\section*{Sidewall ion dose in topographic activation: limits and scaling}

Topographic activation uses directed ions to prepare horizontal surfaces for atomic layer deposition while sidewalls stay inactive. Suppose that a surface activates at a threshold dose $D_*$ (ions per area), independent of impact angle and energy. If a wall receives the fraction $R$ of the horizontal dose $D_h$, the exposure is selective for $D_*\le D_h<D_*/R$. The dose window thus spans a factor $1/R$.

\subsection*{Model and dimensional analysis}

Singly charged ions of mass $M$ fall through a steady, planar, collisionless sheath of voltage $V$. Their transverse velocities are Maxwellian at temperature $T_i$. Their normal energy at entry is $E_0+k_BT_iu$, where $u\ge0$ is independent of the transverse motion and has the distribution $\exp(-u)$ among arriving ions. Surface features do not perturb the sheath; within them ions fly straight and stop at first impact.

Ion flux and exposure time cancel in $R$. Mass, energy and length are dimensionally independent, so no dimensionless group contains $M$. With $E=eV+E_0$, the groups are
\begin{equation}
\tau=\frac{k_BT_i}{E},\qquad b=\frac{E_0}{eV},\qquad A=\frac{z}{w},\qquad \beta ,
\end{equation}
where $z$ is the depth in a trench of width $w$ and $\beta$ is the wall's tilt from vertical.

\subsection*{Ion temperature}

Take an unshadowed vertical wall, with $x$ pointing into it and $z$ downward. Ions of one velocity deliver wall and horizontal doses in the ratio $s=v_x/v_z$ if $s>0$. The sheath leaves $v_x$ unchanged, so $\langle\max(v_x,0)\rangle=\sqrt{k_BT_i/(2\pi M)}$, while $v_z=\sqrt{2(E+k_BT_iu)/M}$. Averaging gives, for one wall,
\begin{equation}
R=\sqrt{\frac{\tau}{4\pi}}\int_0^\infty\frac{\exp(-u)\,du}{\sqrt{1+\tau u}}
=\frac12\exp(1/\tau)\,\mathrm{erfc}\bigl(\tau^{-1/2}\bigr),
\label{eq:full}
\end{equation}
by the substitution $t^2=u+1/\tau$. Expanding the integrand for small $\tau$, and using $\mathrm{erfc}\,y=1-2y/\sqrt{\pi}+\dots$ for large $\tau$, yields
\begin{equation}
R=\begin{cases}
\sqrt{\tau/(4\pi)}\,\bigl(1-\tau/2+\dots\bigr), & \tau\ll1,\\[3pt]
1/2-1/\sqrt{\pi\tau}+\dots, & \tau\gg1.
\end{cases}
\end{equation}
The leading terms cross at $\tau=\pi$. Well below this crossover, doubling the window requires four times the energy $E$ or a quarter of $T_i$.

\subsection*{Sheath voltage and entry energy}

The leading small-$\tau$ term is
\begin{equation}
R_1=\sqrt{\frac{\tau}{4\pi}}=\frac{R_0}{\sqrt{1+b}},\qquad
R_0=\sqrt{\frac{k_BT_i}{4\pi eV}} .
\label{eq:lead}
\end{equation}
The binomial series gives
\begin{equation}
R_1=\begin{cases}
R_0\,\bigl(1-b/2+\dots\bigr), & b\ll1,\\[3pt]
\sqrt{k_BT_i/(4\pi E_0)}\,\bigl(1-1/(2b)+\dots\bigr), & b\gg1.
\end{cases}
\end{equation}
The crossover is at $b=1$. Hence the law $R\simeq R_0\propto V^{-1/2}$ holds when both $k_BT_i\ll eV$ and $E_0\ll eV$.

For a floating surface, take Maxwellian electrons of mass $m_e$ at $T_e\gg T_i$, equal electron and ion densities at the sheath edge, and no electron emission. Let ions enter at the Bohm speed $\sqrt{k_BT_e/M}$, so that $E_0=k_BT_e/2$. Zero net current requires
\begin{equation}
\sqrt{\frac{k_BT_e}{M}}=\sqrt{\frac{k_BT_e}{2\pi m_e}}\,\exp\Bigl(-\frac{eV}{k_BT_e}\Bigr),
\quad\text{so}\quad
b=\frac{1}{\ln[M/(2\pi m_e)]} .
\label{eq:float}
\end{equation}
The mass ratio therefore fixes $b$, whatever the floating voltage.

\subsection*{Wall tilt}

For both geometric effects, take $\tau\ll1$ and give every ion the normal energy $E$. The slope $s$ is then Gaussian with variance $\sigma^2=\tau/2$, and the unshadowed vertical wall receives $R_1=\sigma/\sqrt{2\pi}$.

An unshadowed wall tilted to face upward receives the average of $\max(\sin\beta+s\cos\beta,0)$:
\begin{equation}
R_\beta=\sigma\cos\beta\,\bigl[\varphi(q)+q\,\Phi(q)\bigr],\qquad q=\frac{\tan\beta}{\sigma},
\label{eq:tilt}
\end{equation}
where $\varphi$ and $\Phi$ are the standard normal density and cumulative distribution. The bracket has derivative $\Phi(0)=1/2$ at $q=0$, and $1-\Phi=\varphi\,(q^{-1}-q^{-3}+\dots)$ at large $q$. Therefore
\begin{equation}
R_\beta=\begin{cases}
R_1\cos\beta\,\bigl(1+\sqrt{\pi/2}\,q+\dots\bigr), & q\ll1,\\[3pt]
\sin\beta\,\bigl(1+\varphi(q)/q^3+\dots\bigr), & q\gg1.
\end{cases}
\end{equation}
The leading terms cross at $\tan\beta_c=R_1$. Because $\langle s\rangle=0$, the average obeys $R_\beta\ge\sin\beta$: no voltage widens the window beyond $1/\sin\beta$.

\subsection*{Trench depth}

In a long trench with vertical walls, an ion reaching depth $z$ on one wall must clear the opposite edge, which requires $0<s<1/A$. Relative to the top surface,
\begin{equation}
R_A=\int_0^{1/A}\frac{s}{\sigma}\,\varphi\Bigl(\frac{s}{\sigma}\Bigr)ds
=R_1\Bigl[1-\exp\Bigl(-\frac{A_c^2}{A^2}\Bigr)\Bigr],\qquad A_c=\tau^{-1/2}.
\label{eq:depth}
\end{equation}
For $A\ll A_c$ the fractional loss is the exponentially small term. For $A\gg A_c$,
\begin{equation}
R_A=\frac{1}{\sqrt{4\pi\tau}\,A^2}\Bigl(1-\frac{A_c^2}{2A^2}+\dots\Bigr).
\end{equation}
The leading terms cross at $A=A_c$. Far beyond it the temperature scaling reverses: colder ions deliver more dose to the deep wall. Since $R_A$ falls with depth, the trench mouth sets the upper dose limit.

\subsection*{Oxygen ions at a floating sheath}

Take O$_2^+$ with $M$ = 32 amu and $V$ = 20 V. The model assumes $k_BT_i$ = 0.1 eV and, as separate geometries, a tilt of 2 degrees and a depth $A$ = 30; the results below belong to this model.

Equation~\eqref{eq:float} gives $b$ = 0.109, $k_BT_e$ = 4.38 eV and $E_0$ = 2.19 eV. Then $\tau$ = 0.00451, so both $b$ and $\tau$ lie below their crossovers.

\begin{center}
\begin{tabular}{lr}
\hline
Case & Dose ratio (\%)\\
\hline
Leading law $R_0$, Eq.~\eqref{eq:lead} & 1.99\\
With entry energy, $R_1$ & 1.894\\
With normal energy spread, Eq.~\eqref{eq:full} & 1.890\\
Tilted wall, Eq.~\eqref{eq:tilt} & 4.13\\
Deep wall, Eq.~\eqref{eq:depth} & 0.414\\
\hline
\end{tabular}
\end{center}

The entry energy lowers the ratio by 5.06\%, and the normal energy spread by a further 0.22\%. The geometric crossovers lie at $\beta_c$ = 1.08 degrees and $A_c$ = 14.9. The assumed tilt more than doubles the wall dose, shrinking the window from a factor of 52.8 to 24.2. At that tilt, raising the voltage can restore at most a factor of 28.7 for the window.

The wall-to-horizontal dose ratio is plotted against sheath voltage at fixed $k_BT_i$ = 0.1 eV and $b$ = 0.109, for an unshadowed vertical wall, a wall tilted by 2 degrees and a trench wall at $A$ = 30. While $R_1$ keeps falling as $V^{-1/2}$, the tilted wall levels off at $\sin\beta$ = 3.49\%. The deep wall's ratio instead rises at first, passes through a broad maximum somewhat above the 81 V at which $A_c=A$, and then merges with $R_1$.

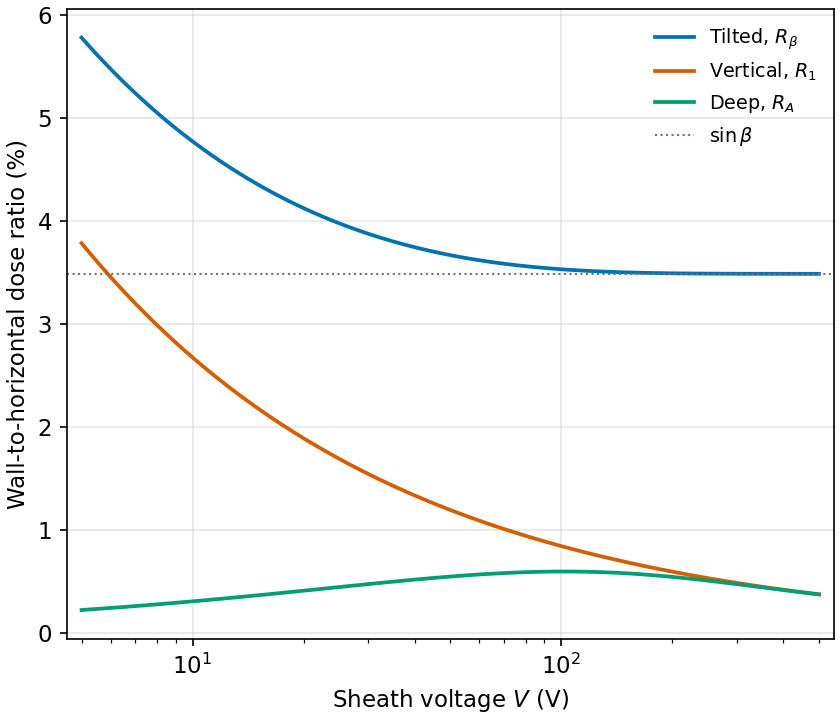

